# Reading a friction curve from the onset of stick-slip

Dear Marta,

The speeds at which your carrier starts to chatter determine the falling part of the friction curve, once a ring-down has given the damping. The case is a tungsten wafer at first exposure of the barrier. The readings below were made up for this exercise and rounded as instrument readings would be.

**The data**

Each run is stopped at the same stage of barrier exposure. The threshold speed $V_i$ is the sliding speed at which a small vibration of the carrier neither grows nor decays under the load $N_i$.

| Load $N_i$ (N) | Threshold speed $V_i$ (m/s) |
|---|---|
| 800 | 0.31 |
| 1200 | 0.43 |
| 1800 | 0.56 |
| 2700 | 0.67 |

Each speed has an independent standard error $\sigma_V=$ 0.01 m/s, and the loads are taken as exact. Three further data complete the set:

- The moving mass is $m=$ 12 kg, taken as exact.
- With the wafer lifted off the pad, the carrier oscillates with an amplitude that decays as $e^{-\gamma t}$, where $\gamma=$ 7.9 ± 0.2 s⁻¹.
- At the threshold under 1800 N, the friction coefficient is $\mu_3=$ 0.41 ± 0.01.

We want the damping $c$ and the three parameters of the friction curve

$$\mu(v)=\mu_k+\Delta\mu\,e^{-v/V_s},\qquad \Delta\mu,\,V_s>0 .$$

**From the friction curve to the threshold**

Let platen and carrier turn at equal rates in the same sense, so that the sliding velocity is the same across the wafer. Let $x$ be the carrier's displacement along the pad's motion, $k>0$ the stiffness of its mount and $V$ the steady sliding speed. The relative speed is $V-\dot x$, and while it stays positive

$$m\ddot x+c\dot x+kx=N\mu(V-\dot x).$$

I assume that $N$ is constant, that friction follows the instantaneous speed, and that $c$ is the same on and off the pad. Put $x=x_0+\xi$ with $kx_0=N\mu(V)$. To first order in $\xi$,

$$m\ddot\xi+\left[c-\frac{N\Delta\mu}{V_s}e^{-V/V_s}\right]\dot\xi+k\xi=0 .$$

Call the bracket $C$. The two exponents $\lambda$ of $\xi\propto e^{\lambda t}$ have the sum $-C/m$ and the positive product $k/m$. Both real parts are therefore negative for $C>0$ and positive for $C<0$. Steady sliding loses linear stability when friction feeds in more than the damper removes, and $C=0$ gives the threshold

$$V_c=V_s\ln\frac{N\Delta\mu}{cV_s}.$$

If the logarithm is positive, steady sliding is unstable for $0<V<V_c$. Otherwise no positive speed is linearly unstable. This calculation covers the growth of small vibrations and does not follow them to the first moment of sticking.

**Inverting the data**

Off the pad the right-hand side is zero, and the oscillation decays at the rate $\gamma=c/2m$. Hence

$$c=2m\gamma= 190\pm 4.8\ \text{kg/s}.$$

The threshold is linear in $\ln N$, with slope $V_s$. Let $N_g$ be the geometric mean of the $n=4$ loads, $\bar V$ the mean threshold speed, $u_i=\ln(N_i/N_g)$ and $S=\sum u_i^2$. Since $\sum u_i=0$, least squares gives a line through $\bar V$ at $u=0$, with slope

$$V_s=\frac{\sum u_iV_i}{S}= 0.298\ \text{m/s}.$$

All four residuals are smaller than $\sigma_V$, so the readings are consistent with the straight line. Its height at $N_g=$ 1470 N is $\bar V=$ 0.492 m/s. Solving the threshold formula there for the friction drop gives

$$\Delta\mu=\frac{cV_s}{N_g}\,e^{\bar V/V_s}= 0.201.$$

The constant $\mu_k$ has dropped out of $C$, so threshold speeds carry no information on it. The friction reading supplies it. At threshold $\Delta\mu\,e^{-V_c/V_s}=cV_s/N$, and therefore

$$\mu_k=\mu_3-\frac{cV_s}{N_3}= 0.379.$$

**How the errors carry through**

The slope and the mean are both linear in the readings, so

$$\sigma_{V_s}=\frac{\sigma_V}{\sqrt S}= 0.011\ \text{m/s},\qquad \sigma_{\bar V}=\frac{\sigma_V}{\sqrt n}= 0.0050\ \text{m/s}.$$

Their covariance is $\sigma_V^2\sum u_i/(nS)=0$. Differentiating $\ln\Delta\mu$ gives

$$\frac{\delta\Delta\mu}{\Delta\mu}=\frac{\delta c}{c}+\frac{\delta\bar V}{V_s}+\left(1-\frac{\bar V}{V_s}\right)\frac{\delta V_s}{V_s}.$$

With independent errors in the ring-down and the speeds, the three terms add in quadrature. They contribute 2.5 %, 1.7 % and 2.4 %, which together make 3.9 %, or $\sigma_{\Delta\mu}=$ 0.0078.

For $\mu_k$, with an independent error in the friction reading,

$$\sigma_{\mu_k}^2=\sigma_{\mu_3}^2+\left(\frac{cV_s}{N_3}\right)^2\left[\frac{\sigma_c^2}{c^2}+\frac{\sigma_{V_s}^2}{V_s^2}\right],$$

which gives $\sigma_{\mu_k}=$ 0.010.

The last term in $\delta\Delta\mu$ vanishes when $\bar V=V_s$. This requires a geometric mean load of $e\,cV_s/\Delta\mu=$ 767 N, which is below the lightest load in the table. A lighter set of loads with the same ratios would thus reduce the error of $\Delta\mu$ at unchanged $\sigma_V$ and $\sigma_c/c$, as long as its mean threshold speed lies closer to $V_s$.

**What it means for the barrier transition**

For a run at load $N$, it is best to predict from the fitted line itself:

$$V_c=\bar V+V_s\ln\frac{N}{N_g},\qquad \sigma_{V_c}^2=\sigma_V^2\left[\frac1n+\frac{\ln^2(N/N_g)}{S}\right].$$

The error of $c$ does not enter, because the threshold depends on $\Delta\mu$ and $c$ through their ratio, which the line already contains. At 2000 N the threshold is 0.584 ± 0.006 m/s, so a run at 0.61 m/s is linearly stable at first exposure.

Now suppose that, as more barrier is uncovered, $\Delta\mu$ rises by an assumed factor $r=$ 1.2, while $V_s$, $c$ and $N$ stay fixed. The threshold then moves up by

$$V_s\ln r= 0.054\ \text{m/s},$$

whatever the load, provided the logarithm in $V_c$ was already positive. At 2000 N it becomes 0.639 ± 0.007 m/s, where the error is that of the fit at fixed $r$. The same run at 0.61 m/s is now unstable. Both margins exceed twice the standard error of their threshold. In this model, chatter can therefore set in during the transition with no change in the machine settings.

The two threshold lines rise in parallel when the load is drawn on a logarithmic scale. The lower is the fit to the four readings at first exposure, and the upper has $\Delta\mu$ raised by the factor $r=$ 1.2, with $V_s$ and $c$ held fixed. The run at 0.61 m/s under 2000 N lies between them, above the threshold at first exposure and below the raised one.

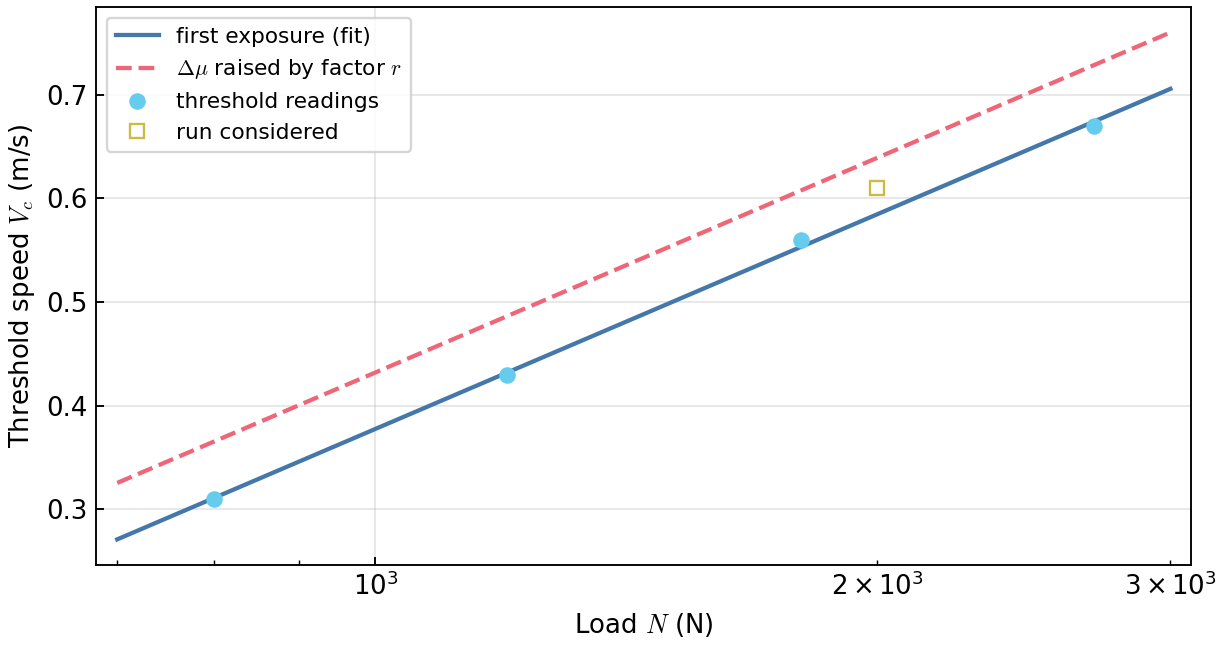

Jonas